## Peak target temperature under a racetrack heat strip

In this model, heat enters a sputtering target only under the racetrack. For a straight racetrack section on a plate with a cooled back, the peak rise follows from a two-dimensional conduction problem that has a closed kernel.

### Premises and conventions

The coordinate $x$ runs across the racetrack, with $x=0$ on its centre line. The coordinate $z$ runs from the front face, $z=0$, to the back face, $z=d$. $T(x,z)$ denotes the temperature rise above the back face.

1. The state is steady, the plate has a constant isotropic conductivity $k$, and no heat is generated inside it.
2. The racetrack section is straight and the plate is unbounded in the lateral directions, so $T$ does not depend on the coordinate along the racetrack.
3. A uniform net heat flux $q>0$ enters the front face for $|x|<a$. No heat crosses the front face elsewhere.
4. The back face is isothermal.
5. $T$ is bounded and continuous, and no concentrated line source of heat sits at the strip edges.

With $q(x)=q$ for $|x|<a$ and $q(x)=0$ for $|x|>a$, these premises read

$$
\frac{\partial^2T}{\partial x^2}+\frac{\partial^2T}{\partial z^2}=0,\qquad
-k\left.\frac{\partial T}{\partial z}\right|_{z=0}=q(x),\qquad T(x,d)=0 .
$$

The quantity sought is the central rise $\Delta T_0=T(0,0)$, together with a proof that it is the peak.

### Step 1: projection on the thickness modes

The functions

$$
\cos\lambda_m z,\qquad \lambda_m=\frac{(2m+1)\pi}{2d},\qquad m=0,1,2,\dots
$$

have zero slope at $z=0$ and vanish at $z=d$. They are the eigenfunctions of a regular Sturm–Liouville problem, hence orthogonal and complete on $0<z<d$, and the integral of each square is $d/2$. Define

$$
\theta_m(x)=\int_0^d T(x,z)\cos(\lambda_m z)\,dz .
$$

Multiply the Laplace equation by $\cos\lambda_m z$ and integrate over the thickness. Two integrations by parts give

$$
\int_0^d \frac{\partial^2T}{\partial z^2}\cos(\lambda_m z)\,dz
=\left[\frac{\partial T}{\partial z}\cos\lambda_m z+\lambda_m T\sin\lambda_m z\right]_0^d-\lambda_m^2\theta_m .
$$

At $z=d$ both bracketed terms vanish, because $\cos\lambda_m d=0$ and $T=0$. At $z=0$ the sine vanishes, and the lower limit contributes $-\partial T/\partial z|_{z=0}=q(x)/k$. Therefore

$$
\theta_m''-\lambda_m^2\theta_m=-\frac{q(x)}{k}.
$$

By premise 5, $\theta_m$ and $\theta_m'$ are continuous at $x=\pm a$: a jump of $\theta_m'$ would represent a concentrated line source there.

### Step 2: solution across the racetrack

The function $e^{-\lambda_m|x|}/(2\lambda_m)$ satisfies the homogeneous equation for $x\neq0$, and its slope jumps by $-1$ at $x=0$. It is thus the bounded response to a unit point source. Superposition gives

$$
\theta_m(x)=\frac{q}{2\lambda_m k}\int_{-a}^{a}e^{-\lambda_m|x-x'|}\,dx' .
$$

Any other solution differs from this one by a combination of $e^{\lambda_m x}$ and $e^{-\lambda_m x}$. Each nonzero combination is unbounded, so premise 5 excludes it. Carrying out the integral for $|x|\le a$ yields

$$
\theta_m(x)=\frac{q}{k\lambda_m^2}\left[1-e^{-\lambda_m a}\cosh\lambda_m x\right].
$$

The integral form shows that $0<\theta_m(x)<q/(k\lambda_m^2)$ for every $x$, since extending the integration to the whole line gives the upper bound.

### Step 3: the surface kernel

The expansion in thickness modes is

$$
T(x,z)=\frac{2}{d}\sum_{m=0}^{\infty}\theta_m(x)\cos\lambda_m z .
$$

Because $\theta_m$ is bounded by a constant times $1/\lambda_m^2$, the series converges absolutely and uniformly. Its sum is continuous and therefore equals $T$ up to and including the front face. At $z=0$,

$$
T(x,0)=\frac{q}{kd}\sum_{m=0}^{\infty}\frac{1}{\lambda_m}\int_{-a}^{a}e^{-\lambda_m|x-x'|}\,dx' .
$$

All terms are positive, so sum and integral may be exchanged by Tonelli's theorem. Write $s=|x-x'|>0$ and $u=\pi s/(4d)$. Then $\lambda_m s=2(2m+1)u$, and

$$
\frac{1}{d}\sum_{m=0}^{\infty}\frac{e^{-\lambda_m s}}{\lambda_m}
=\frac{2}{\pi}\sum_{m=0}^{\infty}\frac{e^{-2(2m+1)u}}{2m+1}.
$$

The odd power series $\sum y^{2m+1}/(2m+1)=\frac12\ln\frac{1+y}{1-y}$, valid for $0<y<1$, is used with $y=e^{-2u}$:

$$
\sum_{m=0}^{\infty}\frac{e^{-2(2m+1)u}}{2m+1}
=\frac12\ln\frac{1+e^{-2u}}{1-e^{-2u}}=\frac12\ln\coth u .
$$

The surface temperature is consequently

$$
T(x,0)=\frac{q}{\pi k}\int_{-a}^{a}\ln\coth\frac{\pi|x-x'|}{4d}\,dx' .
$$

The integrand has a logarithmic singularity at $x'=x$, which is integrable. At $x=0$ the two halves of the strip contribute equally, so

$$
\boxed{\;\Delta T_0=\frac{2q}{\pi k}\int_0^a\ln\coth\frac{\pi x}{4d}\,dx\;}
$$

### Step 4: the centre is the peak

Let $g(s)=\ln\coth(\pi|s|/4d)$. This function is positive and strictly decreasing in $|s|$. The substitution $s=x-x'$ turns the surface temperature into

$$
T(x,0)=\frac{q}{\pi k}\int_{x-a}^{x+a}g(s)\,ds,
\qquad
\frac{\partial T(x,0)}{\partial x}=\frac{q}{\pi k}\,[g(x+a)-g(x-a)]
$$

for $x\neq\pm a$. If $x>0$, then $|x-a|<x+a$, and the derivative is negative. The surface temperature thus falls on moving away from the centre line, and by symmetry it does so on both sides.

For points inside the plate, the positivity of $\theta_m$ gives

$$
T(x,z)\le\frac{2}{d}\sum_{m=0}^{\infty}\theta_m(x)\,|\cos\lambda_m z|
\le\frac{2}{d}\sum_{m=0}^{\infty}\theta_m(x)=T(x,0)\le T(0,0).
$$

Hence $\Delta T_0$ is the largest temperature rise in the whole plate.

The same kernel gives the rise at the strip edge. Setting $x=a$ changes the integration range to $0<s<2a$:

$$
T(a,0)=\frac{q}{\pi k}\int_0^{2a}g(s)\,ds=\frac12\,\Delta T_0\big|_{a\to2a}.
$$

The edge rise is half the central rise of a strip twice as wide under the same flux.

### Step 5: a series and the wide-strip limit

Setting $x=0$ in the solution for $\theta_m$ and summing gives

$$
\Delta T_0=\frac{2q}{kd}\sum_{m=0}^{\infty}\frac{1-e^{-\lambda_m a}}{\lambda_m^2}.
$$

Since $\sum_{m\ge0}(2m+1)^{-2}=\pi^2/8$, the part without the exponential equals $qd/k$. Therefore

$$
\Delta T_0=\frac{qd}{k}\,(1-\delta),\qquad
\delta=\frac{8}{\pi^2}\sum_{m=0}^{\infty}\frac{e^{-(2m+1)\pi a/(2d)}}{(2m+1)^2}.
$$

Keeping the first term gives a lower bound on $\delta$. Replacing every exponential by the first one gives an upper bound:

$$
\frac{8}{\pi^2}e^{-\pi a/(2d)}<\delta<e^{-\pi a/(2d)} .
$$

The upper bound tends to zero as $a/d\to\infty$, so

$$
\Delta T_0\to\frac{qd}{k}\qquad(a\gg d).
$$

This is the rise for one-dimensional conduction through the thickness. For every finite width $\delta>0$, so lateral spreading keeps the peak rise below this value.

### Step 6: the narrow-strip limit

Separate the logarithmic singularity with $u=\pi x/(4d)$:

$$
\ln\coth u=-\ln u+\ln(u\coth u).
$$

The partial-fraction expansion of the hyperbolic cotangent gives

$$
u\coth u=1+\sum_{n=1}^{\infty}\frac{2u^2}{u^2+n^2\pi^2}
<1+\frac{2u^2}{\pi^2}\sum_{n=1}^{\infty}\frac{1}{n^2}=1+\frac{u^2}{3}.
$$

With $\ln(1+y)<y$ for $y>0$, it follows that $0<\ln(u\coth u)<u^2/3$ for $u>0$. The singular part integrates to

$$
-\int_0^a\ln\frac{\pi x}{4d}\,dx=a\left[1+\ln\frac{4d}{\pi a}\right].
$$

The remaining part, $r$, is bounded by integrating $u^2/3$:

$$
0<r<\frac13\int_0^a\left(\frac{\pi x}{4d}\right)^2dx=\frac a9\left(\frac{\pi a}{4d}\right)^2 .
$$

Relative to $a$, this remainder tends to zero as $a/d\to0$, while the bracket in the singular part grows without bound. Hence

$$
\Delta T_0\simeq\frac{2qa}{\pi k}\left[1+\ln\frac{4d}{\pi a}\right]\qquad(a\ll d).
$$

The relative half-width $a/d$ is varied in the figure at fixed $q$, $k$ and $d$, and the central rise is plotted in units of the one-dimensional value $qd/k$. The full result follows the narrow-strip formula at small $a/d$ and approaches the wide-strip limit from below at large $a/d$. At $a=d$ the narrow-strip formula gives 0.790, against 0.831 for the full result, and for wider strips it soon turns downwards.

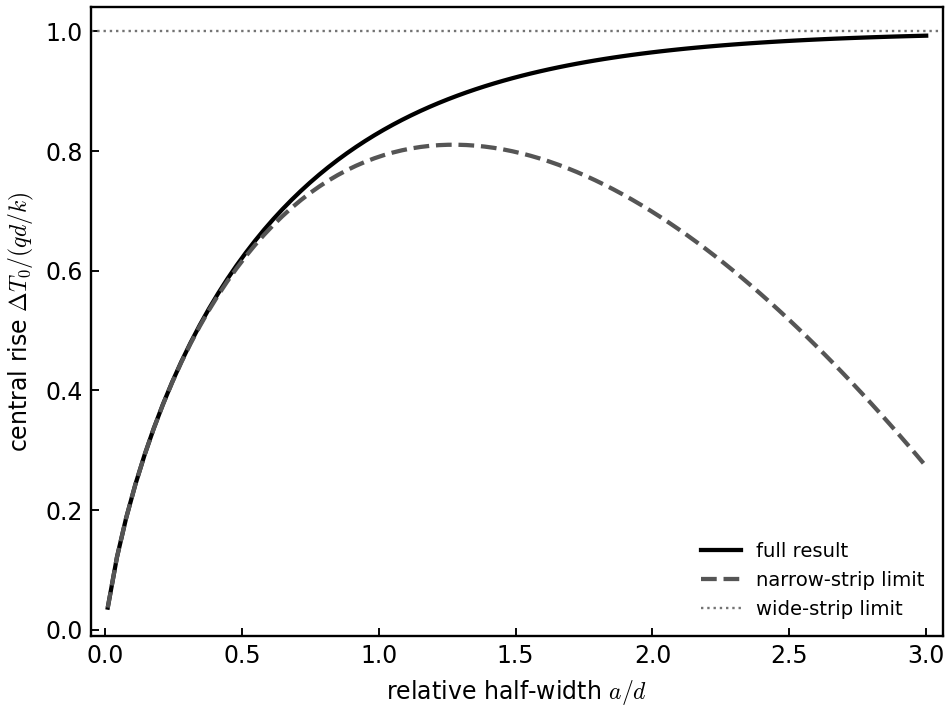

### Consequence for a fixed heat input per unit length

Let $P=2aq$ be the heat input per unit length of racetrack. The central rise becomes

$$
\Delta T_0=\frac{P}{\pi k}\,\frac1a\int_0^a g(x)\,dx .
$$

The factor after $P/(\pi k)$ is the mean of $g$ over $0<x<a$. Since $g$ decreases, its mean decreases as $a$ grows. At fixed $P$, $k$ and $d$, a wider racetrack thus lowers the peak temperature.

### Numerical illustration

Consider a model indium tin oxide tile of thickness $d=$ 3 mm under a racetrack of full width $2a=$ 20 mm. The net flux is $q=$ 5 W/cm². The conductivity is an assumed $k=$ 10 W/(m K), and the back face is held at an assumed 300 K. The results belong to this model.

The half-width is $a=$ 10 mm, so $a/d=$ 3.33. With $x=d\,\xi$, the boxed result becomes

$$
\Delta T_0=\frac{2qd}{\pi k}\int_0^{a/d}\ln\coth\frac{\pi\xi}{4}\,d\xi .
$$

The steps of the evaluation are:

- The one-dimensional value is $qd/k=$ 15.00 K.
- The integral over $\xi$ is 1.564.
- The central rise is $\Delta T_0=$ 14.94 K.
- The lateral-spreading correction is $\delta=$ 0.00431.
- The rise at the strip edge is $T(a,0)=$ 7.500 K.

Adding the central rise to the back-face temperature gives a peak target temperature of 314.9 K.